## Spin-dependent reflection zero of an emitter-cavity node

A cavity with one waveguide port reflects a resonant photon with an amplitude that depends on the loss inside the cavity. An emitter whose optical transition depends on its spin makes this loss spin-dependent. The derivation below gives the reflection amplitude for one photon, finds the cooperativity at which it vanishes for one spin state, and follows what happens to the photon and to the spin at that point.

### Premises and conventions

1. One cavity mode, with annihilation operator $a$ and angular frequency $\omega_c$, couples to one waveguide port. Light enters and leaves through this port.
2. The emitter has two spin ground states, $A$ and $B$. The cavity mode couples each ground state $|s\rangle$ to its own excited state $|e_s\rangle$, with the interaction $\hbar g\left(a^\dagger |s\rangle\langle e_s| + a\,|e_s\rangle\langle s|\right)$ and real $g>0$. The transition frequency is $\omega_s$, and $\Delta_s=\omega_s-\omega_c$. The values of $g$ and of the decay rate below are the same for both spins.
3. The mode loses energy to the port at the rate $\kappa_e>0$ and to absorption and scattering at the rate $\kappa_i>0$. The total is $\kappa=\kappa_e+\kappa_i$.
4. The excited state loses population at the rate $\gamma>0$ to everything other than the cavity mode. There is no pure dephasing and no frequency noise.
5. All loss channels and the port are continua with frequency-independent coupling over a band much wider than all rates of the problem. The limit of infinite bandwidth is taken. The loss channels start empty, and quanta emitted into them do not return.
6. The input contains one photon.

All rates are energy or population decay rates in angular-frequency units, so amplitudes decay at half these rates. Fields at a fixed frequency vary as $e^{-i\omega t}$. The port efficiency and the cooperativity are

$$\eta=\frac{\kappa_e}{\kappa},\qquad C=\frac{4g^2}{\kappa\gamma}.$$

The empty cavity is called overcoupled when $\kappa_e>\kappa_i$, that is, when $\eta>1/2$.

### Equations for one excitation

Let the spin be in state $s$. With the common factor $e^{-i\omega_c t}$ removed, let $\alpha(t)$ be the amplitude for a photon in the cavity, $\beta(t)$ the amplitude for an excited emitter, and $\phi(\nu,t)$ the amplitude for a photon in the port mode at frequency $\omega_c+\nu$. With the port coupling $\hbar\sqrt{\kappa_e/2\pi}\int d\nu\,(b_\nu^\dagger a+a^\dagger b_\nu)$, the Schrödinger equation gives

$$i\dot\phi=\nu\phi+\sqrt{\frac{\kappa_e}{2\pi}}\,\alpha,$$

$$i\dot\alpha=g\beta+\sqrt{\frac{\kappa_e}{2\pi}}\int\phi\,d\nu+(\text{cavity loss}),$$

$$i\dot\beta=\Delta_s\beta+g\alpha+(\text{emitter loss}).$$

**Elimination of the port.** At an early time $t_0$ the cavity is empty and the emitter is in its ground state. The first equation integrates to

$$\phi(\nu,t)=e^{-i\nu(t-t_0)}\phi(\nu,t_0)-i\sqrt{\frac{\kappa_e}{2\pi}}\int_{0}^{t-t_0}\alpha(t-\tau)\,e^{-i\nu\tau}\,d\tau .$$

Define the incoming wave packet by

$$f_{\rm in}(t)=\frac{1}{\sqrt{2\pi}}\int\phi(\nu,t_0)\,e^{-i\nu(t-t_0)}\,d\nu .$$

By Parseval's theorem $\int|f_{\rm in}|^2dt=1$, so $|f_{\rm in}|^2$ is the probability per unit time that the photon arrives.

Integrating the second term of $\phi$ over a band $-W<\nu<W$ produces the kernel

$$\int_{-W}^{W}e^{-i\nu\tau}\,d\nu=\frac{2\sin W\tau}{\tau},\qquad \int_0^\infty\frac{2\sin W\tau}{\tau}\,d\tau=\pi .$$

As $W\to\infty$ the kernel concentrates at $\tau=0$, where $\alpha(t-\tau)$ equals $\alpha(t)$. Its weight on the past is $\pi$, half of the full weight $2\pi$. Hence

$$\frac{1}{\sqrt{2\pi}}\int\phi\,d\nu=f_{\rm in}(t)-\frac{i\sqrt{\kappa_e}}{2}\,\alpha(t).\tag{1}$$

**Elimination of the losses.** The same steps apply to the loss continua. Their incoming packets vanish because they start empty, so they contribute the damping terms $-\kappa_i\alpha/2$ and $-\gamma\beta/2$. Inserting (1) into the equation for $\alpha$ adds the port damping $-\kappa_e\alpha/2$ and the drive:

$$\dot\alpha=-\frac{\kappa}{2}\alpha-ig\beta-i\sqrt{\kappa_e}\,f_{\rm in},\tag{2}$$

$$\dot\beta=-\left(\frac{\gamma}{2}+i\Delta_s\right)\beta-ig\alpha.\tag{3}$$

**Outgoing packet.** At a time $t_1$ after the cavity and the emitter have emptied, the port holds the reflected photon. Define

$$f_{\rm out}(t)=\frac{1}{\sqrt{2\pi}}\int\phi(\nu,t_1)\,e^{-i\nu(t-t_1)}\,d\nu .$$

Integrating the equation for $\phi$ backwards from $t_1$ reverses the sign of the emission term, so

$$\frac{1}{\sqrt{2\pi}}\int\phi\,d\nu=f_{\rm out}(t)+\frac{i\sqrt{\kappa_e}}{2}\,\alpha(t).$$

Equating this with (1) gives the input-output relation

$$f_{\rm out}=f_{\rm in}-i\sqrt{\kappa_e}\,\alpha.\tag{4}$$

### Reflection amplitude

Without a drive, (2) and (3) give

$$\frac{d}{dt}\left(|\alpha|^2+|\beta|^2\right)=-\kappa|\alpha|^2-\gamma|\beta|^2,$$

because the two exchange terms proportional to $g$ cancel. The right side is at most $-\min(\kappa,\gamma)\,(|\alpha|^2+|\beta|^2)$, so every free solution decays. The driven solution therefore follows from the Fourier components of $f_{\rm in}$, each treated separately. For a component proportional to $e^{-i\nu t}$, equation (3) gives

$$\beta=\frac{-ig\,\alpha}{\gamma/2-i(\nu-\Delta_s)} .$$

Substitution into (2) gives

$$\left[\frac{\kappa}{2}-i\nu+\frac{g^2}{\gamma/2-i(\nu-\Delta_s)}\right]\alpha=-i\sqrt{\kappa_e}\,f_{\rm in}.$$

With (4), the ratio $r=f_{\rm out}/f_{\rm in}$ is

$$r_s(\nu)=1-\frac{\kappa_e}{\dfrac{\kappa}{2}-i\nu+\dfrac{g^2}{\gamma/2-i(\nu-\Delta_s)}}.\tag{5}$$

A photon with spectrum $\phi(\nu,t_0)$ returns to the port with probability $\int|r_s(\nu)|^2|\phi(\nu,t_0)|^2d\nu$. Since $r_s$ is continuous, this tends to $|r_s(0)|^2$ when the spectrum narrows around $\nu=0$. The rest of the section takes this limit.

The same amplitude governs a weak coherent pulse. For mean photon number $\bar n$, the one-photon probability is $\bar n e^{-\bar n}$, and the probability of two or more photons is at most $\bar n^2/2$. The total number of excitations, counted with the loss channels, is conserved, so different photon numbers do not interfere in a counting measurement. The probability of finding light in the port is therefore $\bar n|r_s(0)|^2+O(\bar n^2)$.

### The zero

Tune the transition of spin $A$ to the cavity, $\Delta_A=0$, and send the photon at $\nu=0$. The denominator of (5) becomes

$$\frac{\kappa}{2}+\frac{2g^2}{\gamma}=\frac{\kappa}{2}(1+C),$$

and therefore

$$r_A=1-\frac{2\eta}{1+C}=\frac{C-C_*}{1+C},\qquad C_*=2\eta-1=\frac{2\kappa_e}{\kappa}-1.\tag{6}$$

The numerator is linear in $C$, so there is one zero:

$$\boxed{\,r_A=0\quad\Longleftrightarrow\quad C=\frac{2\kappa_e}{\kappa}-1\,}$$

A coupled emitter has $C>0$, so the zero requires $\eta>1/2$, an overcoupled cavity. Since $\kappa_i>0$ implies $\eta<1$, it also requires $C<1$. For $C<C_*$ the amplitude is negative, and for $C>C_*$ it is positive.

**Meaning as a balance of rates.** Multiplying the condition $2\eta=1+C$ by $\kappa$ and using $\kappa=\kappa_e+\kappa_i$ gives

$$\kappa_e=\kappa_i+\frac{4g^2}{\gamma}.\tag{7}$$

On resonance $|\beta|^2=(4g^2/\gamma^2)|\alpha|^2$, so the emitter removes energy at the rate $\gamma|\beta|^2=(4g^2/\gamma)|\alpha|^2$. The term $4g^2/\gamma=C\kappa$ is thus the loss rate that the emitter adds to the cavity. The node is dark when the port rate equals the sum of the internal loss rates.

**Choice of the port rate.** The cooperativity $C$ contains the total linewidth, so it changes when $\kappa_e$ is changed. The quantity $C_i=4g^2/(\kappa_i\gamma)$ does not. At the port rate set by (7), $\kappa=2\kappa_i+4g^2/\gamma$, and so

$$C=\frac{C_i}{2+C_i}.$$

Every positive $C_i$ has a port rate that satisfies (7), and the resulting $C$ is below 1, in agreement with the bound found above.

### Where the photon goes

From the resonant solution, $|\alpha|^2/|f_{\rm in}|^2=4\eta/[\kappa(1+C)^2]$. The probabilities of loss through the cavity and through the emitter are

$$L_c=\frac{\kappa_i|\alpha|^2}{|f_{\rm in}|^2}=\frac{4\eta(1-\eta)}{(1+C)^2},\qquad L_e=\frac{\gamma|\beta|^2}{|f_{\rm in}|^2}=\frac{4\eta C}{(1+C)^2}.$$

Their sum with $|r_A|^2$ has the numerator

$$(1+C-2\eta)^2+4\eta(1-\eta)+4\eta C=(1+C)^2,$$

so the three probabilities add to 1. At the zero, $2\eta=1+C$ reduces them to

$$|r_A|^2=0,\qquad L_c=\frac{1-C}{1+C},\qquad L_e=\frac{2C}{1+C}.\tag{8}$$

The dark port thus corresponds to complete loss of the photon inside the node.

The division of the resonant photon into $|r_A|^2$, $L_c$ and $L_e$ is plotted against the cooperativity $C$, with the port efficiency held at $\eta=$ 0.750. The reflection probability touches zero at $C_*=$ 0.500 and rises on both sides, while the two losses together take the whole photon at that point. The emitter loss keeps growing beyond the zero and peaks at $C=1$, so the dark port does not coincide with the strongest absorption by the emitter.

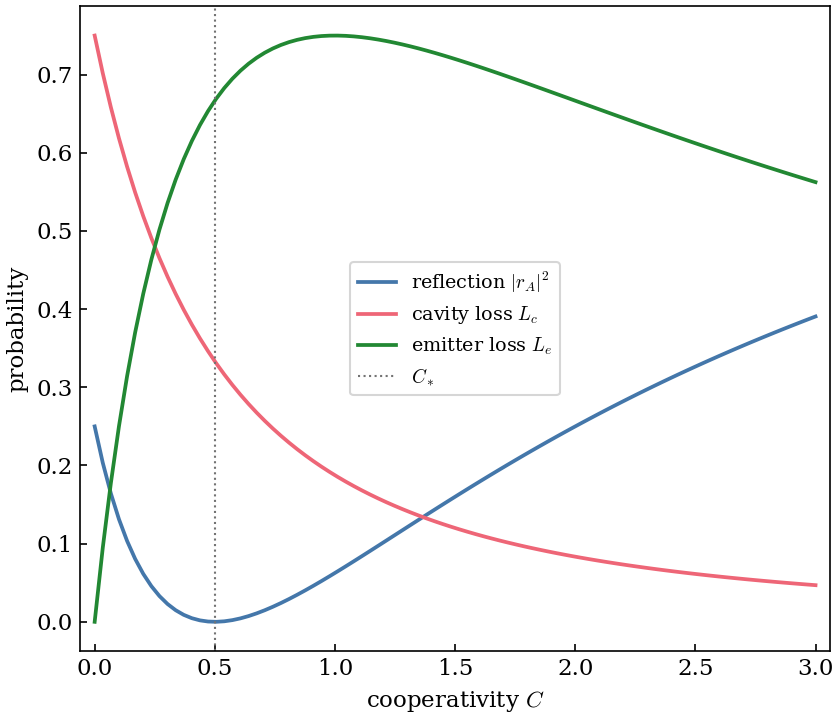

### The other spin state

Let the transition of spin $B$ be detuned by $\Delta_B=\Delta$, and define $x=2\Delta/\gamma$. At $\nu=0$, equation (5) becomes

$$r_B=1-\frac{2\eta}{1+C/(1+ix)} .$$

With the port set to the zero of spin $A$, $2\eta=1+C$. Bringing the terms to a common denominator gives

$$r_B=\frac{(1+C+ix)-(1+C)(1+ix)}{1+C+ix}=\frac{-iCx}{1+C+ix},$$

$$|r_B|^2=C^2\,\frac{x^2}{(1+C)^2+x^2}.\tag{9}$$

For $|x|\to\infty$ spin $B$ is uncoupled and the reflection probability tends to $C^2$. The cooperativity at which the port is dark for spin $A$ therefore also fixes the limiting reflection probability of a far-detuned spin $B$.

Half of this limiting value is reached at $|x|=1+C$, or

$$|\Delta|=\frac{(1+C)\gamma}{2}.\tag{10}$$

Equation (9) applies equally to spin $A$ if its transition drifts away from the cavity and the photon by $\Delta$. The width (10) is then the scale on which the darkness is lost.

**Heralding.** Prepare the spin in $(|A\rangle+|B\rangle)/\sqrt2$. By linearity, the part of the final state with a photon in the port is

$$\frac{r_A|A\rangle+r_B|B\rangle}{\sqrt2}.$$

At the zero this part contains $|B\rangle$ alone. A photon found in the port projects the spin onto $B$, and this occurs with probability $|r_B|^2/2$.

### Numerical illustration: a T centre in a silicon cavity

Consider a silicon T centre in a silicon cavity, modelled by the premises above, with cooperativity $C=$ 0.5. The zero requires

$$\eta=\frac{1+C}{2}=0.750.$$

The other inputs are assumed parameters of the model: a total cavity linewidth $\kappa/2\pi=$ 4 GHz, an emitter decay rate $\gamma/2\pi=$ 0.2 MHz, and a detuning of the second spin transition $\Delta/2\pi=$ 500 MHz. The resulting values belong to this model node.

| Quantity | Relation | Value |
|---|---|---|
| Port rate $\kappa_e/2\pi$ | $\eta\kappa/2\pi$ | 3 GHz |
| Intrinsic loss rate $\kappa_i/2\pi$ | $(1-\eta)\kappa/2\pi$ | 1 GHz |
| Loss rate added by the emitter | $C\kappa/2\pi$ | 2 GHz |
| Coupling $g/2\pi$ | $\sqrt{C\kappa\gamma}/4\pi$ | 10 MHz |
| Reflection probability, spin $A$ | equation (6) | 0 |
| Cavity loss probability, spin $A$ | $L_c$, equation (8) | 0.333 |
| Emitter loss probability, spin $A$ | $L_e$, equation (8) | 0.667 |
| Reflection probability, spin $B$ | equation (9) | 0.250 |
| Emitter detuning at half of $C^2$, $\lvert\Delta\rvert/2\pi$ | equation (10) | 0.150 MHz |

The first three rates satisfy the balance (7). The reflection probability of spin $B$ lies below its limit $C^2$ by the relative amount 9.0 × 10⁻⁸. For an equal superposition of the two spins, one incident photon returns to the port and heralds spin $B$ with probability 0.125.